# Pumping by a rotating crystal in a strong axial magnetic field

## Statement

An infinite flat disk at $z=0$ rotates about the $z$ axis with angular velocity $\Omega>0$. A liquid of density $\rho$, kinematic viscosity $\nu$ and electrical conductivity $\sigma$ fills the space $z>0$. A uniform magnetic field $B\,\mathbf e_z$, with $B>0$, is applied. The velocity has components $(u,v,w)$ in right-handed cylindrical coordinates $(r,\theta,z)$ of the laboratory frame, so $w<0$ means flow toward the disk. Units are SI.

The premises are:

1. The flow is steady, axisymmetric and incompressible, with $u$ and $v$ proportional to $r$ and $w$ independent of $r$. The properties of the liquid are constant, and gravity is absorbed into the pressure $p$.
2. The disk is impermeable and electrically insulating, and the liquid does not slip on it.
3. The far fluid is still, in the sense that $u$ and $v$ vanish as $z\to\infty$, while $w$ tends to a constant $-W$.
4. The radial electric field is zero, and the magnetic field of the induced currents is omitted.
5. The interaction parameter $N=\sigma B^2/(\rho\Omega)$ satisfies $N\gg1$.

**Result.** To leading order in $1/N$ the axial velocity is

$$
w(z)=-W\left(1-e^{-z/\delta}\right)^2,\qquad \delta=\sqrt{\frac{\nu}{N\Omega}}=\frac1B\sqrt{\frac{\rho\nu}{\sigma}}. \tag{1}
$$

The inflow speed far from the disk, $z\gg\delta$, is

$$
W=\frac{\sqrt{\nu\Omega}}{3N^{3/2}}. \tag{2}
$$

Near the disk, $z\ll\delta$, the inflow speed is

$$
-w\simeq a z^2,\qquad a=\frac{\Omega^{3/2}}{3\sqrt{\nu N}}. \tag{3}
$$

The first relative corrections to $W$ and $a$ are $-127/(360N^2)$ and $-17/(180N^2)$. Problems 1 to 5 derive these statements, and Problem 6 applies them to a silicon crystal rotating on a model melt.

## Problem 1. The magnetic force

*Show that the field exerts a force per unit volume $-\sigma B^2(u,v,0)$, and that a zero radial electric field is compatible with conservation of charge.*

**Solution.** A steady electric field is the gradient of a potential, so axial symmetry gives $E_\theta=0$. With $E_r=0$, Ohm's law $\mathbf j=\sigma(\mathbf E+\mathbf u\times\mathbf B)$ for the velocity vector $\mathbf u$ gives

$$
j_r=\sigma Bv,\qquad j_\theta=-\sigma Bu,\qquad j_z=\sigma E_z .
$$

The Lorentz force density is

$$
\mathbf j\times\mathbf B=(j_\theta B,\,-j_rB,\,0)=-\sigma B^2\,(u,\,v,\,0). \tag{4}
$$

Motion across the field is therefore damped at the rate $\sigma B^2/\rho$, and $N$ is the ratio of this rate to $\Omega$.

Write $v=r\Omega G$, where $G$ is independent of $r$. Charge conservation, $r^{-1}\partial_r(rj_r)+\partial_zj_z=0$, together with $j_z=0$ on the insulating disk, requires

$$
j_z=-2\sigma B\Omega\int_0^z G\,dz' .
$$

This current is independent of $r$. The field $E_z=j_z/\sigma$ that drives it is thus free of curl, as a steady field with $E_r=0$ has to be. The axial current feeds the radial one, and it exerts no force because it is parallel to $\mathbf B$.

## Problem 2. Reduction to ordinary differential equations

*With*

$$
\zeta=z\sqrt{\Omega/\nu},\qquad u=r\Omega F(\zeta),\qquad v=r\Omega G(\zeta),\qquad w=\sqrt{\nu\Omega}\,H(\zeta),
$$

*show that the equations of motion become*

$$
\begin{aligned}
H'&=-2F,\\
F''-NF+G^2&=F^2+HF',\\
G''-NG&=2FG+HG',
\end{aligned} \tag{5}
$$

*where primes denote $d/d\zeta$. Give the boundary conditions.*

**Solution.** Continuity, $r^{-1}\partial_r(ru)+\partial_zw=0$, reads $\Omega(2F+H')=0$, which is the first equation.

The radial and azimuthal Navier–Stokes equations with the force (4) are

$$
u\,\partial_ru+w\,\partial_zu-\frac{v^2}{r}=-\frac{\partial_rp}{\rho}+\nu\,\partial_z^2u-\frac{\sigma B^2}{\rho}u,
$$

$$
u\,\partial_rv+w\,\partial_zv+\frac{uv}{r}=\nu\,\partial_z^2v-\frac{\sigma B^2}{\rho}v .
$$

The radial part of the viscous operator, $\partial_r^2+r^{-1}\partial_r-r^{-2}$, is absent because it gives zero on a function proportional to $r$.

The axial equation, $w\,\partial_zw=-\partial_zp/\rho+\nu\,\partial_z^2w$, shows that $\partial_zp$ is independent of $r$. Hence $\partial_rp$ is independent of $z$. Far from the disk every other term of the radial equation vanishes, so $\partial_rp=0$ at all heights.

Each remaining term contains the factor $r\Omega^2$. Dividing by it gives

$$
F^2+HF'-G^2=F''-NF,\qquad 2FG+HG'=G''-NG,
$$

which are the other two equations of (5). Premises 2 and 3 give

$$
F(0)=H(0)=0,\qquad G(0)=1,\qquad F(\infty)=G(\infty)=0 .
$$

For $N=0$ neither the equations nor the boundary conditions contain a parameter, so $\sqrt{\nu\Omega}$ is the scale of the inflow without a field.

## Problem 3. Swirl and radial outflow in a strong field

*Show that the small parameter of (5) is $\varepsilon=1/N^2$, and that to leading order*

$$
v=r\Omega\,e^{-z/\delta},\qquad u=\frac{r\Omega}{3N}\left(e^{-z/\delta}-e^{-2z/\delta}\right). \tag{6}
$$

**Solution.** For large $N$, the balance of $G''$ against $NG$ sets a thickness $N^{-1/2}$ in $\zeta$. The centrifugal term $G^2$ is of order one and is balanced by $F''-NF$, so $F$ is of order $1/N$. Continuity then makes $H$ of order $N^{-3/2}$. Accordingly put

$$
s=\sqrt N\,\zeta=\frac z\delta,\qquad F=\frac{f(s)}{N},\qquad G=g(s),\qquad H=\frac{h(s)}{N^{3/2}} .
$$

From here on primes denote $d/ds$. Equations (5) become

$$
\begin{aligned}
h'&=-2f,\\
f''-f+g^2&=\varepsilon\,(f^2+hf'),\\
g''-g&=\varepsilon\,(2fg+hg').
\end{aligned} \tag{7}
$$

Seek the solution as a power series, $f=f_0+\varepsilon f_1+\dots$, and likewise for $g$ and $h$.

At order zero, $g_0''=g_0$ with $g_0(0)=1$ and decay at infinity gives $g_0=e^{-s}$. The radial equation is then

$$
f_0''-f_0=-e^{-2s}.
$$

It has the particular solution $-e^{-2s}/3$. Adding the decaying homogeneous solution that makes $f_0(0)=0$ gives

$$
f_0=\tfrac13\left(e^{-s}-e^{-2s}\right).
$$

Restoring the dimensions yields (6). The outflow is greatest where $f_0'=0$, that is at $e^{-s}=1/2$, where $f_0=1/12$. Thus

$$
u_{\max}=\frac{r\Omega}{12N}\qquad\text{at}\qquad z=\delta\ln2 . \tag{8}
$$

## Problem 4. The axial inflow

*Derive (1), (2) and (3), and find how $W$ and $a$ depend on field and rotation rate.*

**Solution.** Integrate the continuity equation from the disk, where $h_0=0$:

$$
h_0=-\frac23\left[(1-e^{-s})-\frac12(1-e^{-2s})\right]=-\frac13\left(1-e^{-s}\right)^2 .
$$

Since $w=\sqrt{\nu\Omega}\,N^{-3/2}h$, this is the profile (1), and its limit for $s\to\infty$ gives (2).

For $s\ll1$ the bracket $1-e^{-s}$ tends to $s$, so $-w\simeq Wz^2/\delta^2$. The coefficient is

$$
a=\frac{W}{\delta^2}=\frac{\sqrt{\nu\Omega}}{3N^{3/2}}\,\frac{N\Omega}{\nu}=\frac{\Omega^{3/2}}{3\sqrt{\nu N}},
$$

which is (3). The ratio of the parabola to the full profile is

$$
\frac{az^2}{-w}=\left(\frac{s}{1-e^{-s}}\right)^2=1+s+O(s^2). \tag{9}
$$

Because $1-e^{-s}<s$, the parabola lies above the inflow speed given by (1) at every $z>0$.

The power $N^{-3/2}$ follows also from the volume balance of a cylinder of radius $r$:

$$
\pi r^2W=2\pi r\int_0^\infty u\,dz .
$$

The field reduces the outflow speed in proportion to $N^{-1}$ and thins the layer that carries it in proportion to $N^{-1/2}$.

Inserting the definition of $N$ gives

$$
W=\frac{\Omega^2\sqrt\nu}{3B^3}\left(\frac\rho\sigma\right)^{3/2},\qquad a=\frac{\Omega^2}{3B}\sqrt{\frac{\rho}{\sigma\nu}} . \tag{10}
$$

Both are proportional to $\Omega^2$. Doubling the field divides $W$ by 8, and divides $a$ and $\delta$ by 2.

## Problem 5. The first correction

*Show that the next order of the series gives*

$$
\begin{aligned}
W&=\frac{\sqrt{\nu\Omega}}{3N^{3/2}}\left[1-\frac{127}{360N^2}+O(N^{-4})\right],\\
a&=\frac{\Omega^{3/2}}{3\sqrt{\nu N}}\left[1-\frac{17}{180N^2}+O(N^{-4})\right].
\end{aligned} \tag{11}
$$

**Solution.** Abbreviate $x=e^{-s}$. The corrections $f_1$ and $g_1$ vanish at the disk and at infinity. At order $\varepsilon$ the azimuthal equation of (7) is

$$
g_1''-g_1=2f_0g_0+h_0g_0'=\tfrac13(x-x^3).
$$

The operator $d^2/ds^2-1$ turns $sx$ into $-2x$ and $x^3$ into $8x^3$, so

$$
g_1=-\frac{sx}{6}+\frac{x-x^3}{24}.
$$

The radial equation is $f_1''-f_1=S$, with the source

$$
S=f_0^2+h_0f_0'-2g_0g_1=\frac{x(1-x)^3}{9}+\frac{sx^2}{3}-\frac{x^2-x^4}{12}.
$$

For a weight $\varphi(s)$ that is bounded together with its derivatives, two integrations by parts give

$$
\int_0^\infty\varphi S\,ds=-\varphi(0)f_1'(0)+\int_0^\infty(\varphi''-\varphi)f_1\,ds .
$$

Choose first $\varphi=1-x$, for which $\varphi(0)=0$ and $\varphi''-\varphi=-1$. Then

$$
h_1(\infty)=-2\int_0^\infty f_1\,ds=2\int_0^\infty(1-x)S\,ds=2\left(\frac1{45}+\frac5{108}-\frac7{720}\right)=\frac{127}{1080}.
$$

Dividing by $h_0(\infty)=-1/3$ gives the first line of (11).

Choose next $\varphi=x$, for which $\varphi(0)=1$ and $\varphi''-\varphi=0$. Then

$$
f_1'(0)=-\int_0^\infty xS\,ds=-\left(\frac1{180}+\frac1{27}-\frac1{90}\right)=-\frac{17}{540}.
$$

Near the disk continuity gives $h\simeq-f'(0)s^2$, so $a$ is proportional to $f'(0)$. Dividing by $f_0'(0)=1/3$ gives the second line of (11).

## Problem 6. A silicon crystal at 10 rpm in 0.2 T

*A silicon crystal rotates at 10 rpm in an axial field of 0.2 T. Treat its growth face as a part of the infinite disk, with an assumed radius $R$ = 100 mm. Premises 1 to 4 are taken to hold, so the growth velocity is set to zero and the model contains neither buoyancy nor crucible rotation. The melt is a model liquid with the assumed values $\sigma$ = 10⁶ S/m, $\rho$ = 2500 kg/m³ and $\nu$ = 3 × 10⁻⁷ m²/s. Find the layer thickness, the far inflow, the pumped volume and the flow near the face. Compare with fields of 0.1 T and 0.4 T.*

**Solution.** All the following values belong to this model melt. The angular velocity is $\Omega$ = 1.05 rad/s and the damping rate is $\sigma B^2/\rho$ = 16 s⁻¹, so $N$ = 15.3. By (11), the first corrections lower $W$ by 0.15 % and $a$ by 0.040 %. The values below are those of the leading order.

*Layer thickness.* The viscous length $\sqrt{\nu/\Omega}$ is 0.535 mm. Dividing it by $\sqrt N$ gives $\delta$ = 0.137 mm.

*Far inflow.* The field-free velocity scale $\sqrt{\nu\Omega}$ is 560 µm/s. Equation (2) divides it by $3N^{3/2}$ = 179, which gives $W$ = 3.13 µm/s.

*Pumped volume.* The volume drawn toward the face per unit time is $\pi R^2W$ = 98.3 mm³/s. It leaves through the thin layer. At $r=R$ the face moves at 105 mm/s, while the greatest radial speed, from (8), is 0.571 mm/s at a distance of 94.9 µm from the face.

*Flow near the face.* Equation (3) gives $-w\simeq az^2$ with $a$ = 167 m⁻¹ s⁻¹. By (9), this parabola exceeds the profile (1) by less than one tenth for distances below 13.2 µm.

The parabola $az^2$ is compared with the full profile (1) on logarithmic axes, for the model melt at 10 rpm in 0.2 T. The two run together close to the face, but the parabola reaches $W$ already at $z=\delta$ = 0.137 mm, where the inflow speed is only 40 % of $W$. Beyond that distance the parabola keeps rising, while the profile levels off at $W$ = 3.13 µm/s within a few layer thicknesses.

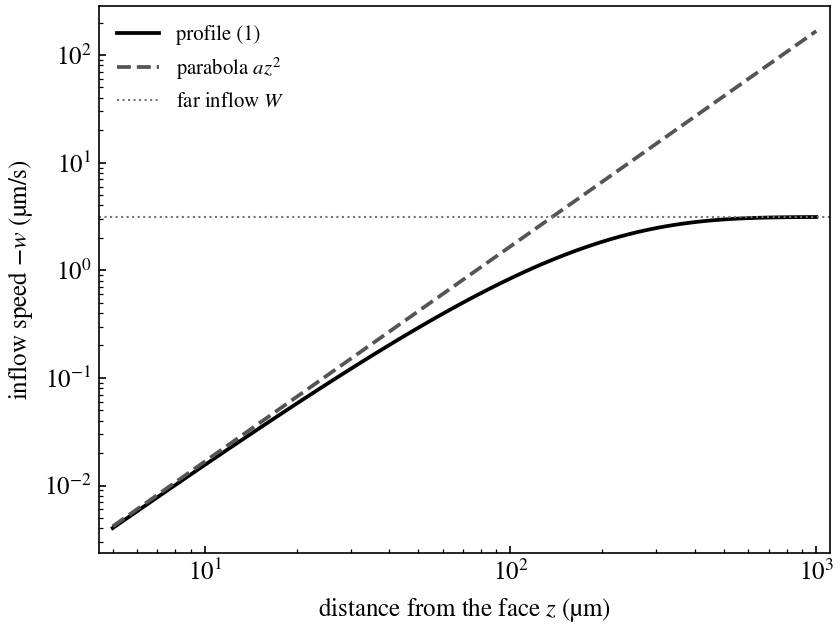

*Dependence on the field.* At the same rotation rate the formulas give:

| $B$ (T) | $N$ | $\delta$ (mm) | $W$ (µm/s) | $a$ (m⁻¹ s⁻¹) | $127/(360N^2)$ (%) |
|---|---|---|---|---|---|
| 0.1 | 3.82 | 0.274 | 25.0 | 334 | 2.42 |
| 0.2 | 15.3 | 0.137 | 3.13 | 167 | 0.151 |
| 0.4 | 61.1 | 0.0685 | 0.391 | 83.4 | 0.00944 |

The rows follow the laws $W\propto B^{-3}$ and $a\propto B^{-1}$ of (10). At 10 rpm in 0.2 T the crystal draws the model melt toward itself at 3.13 µm/s, less than one hundredth of the field-free scale $\sqrt{\nu\Omega}$.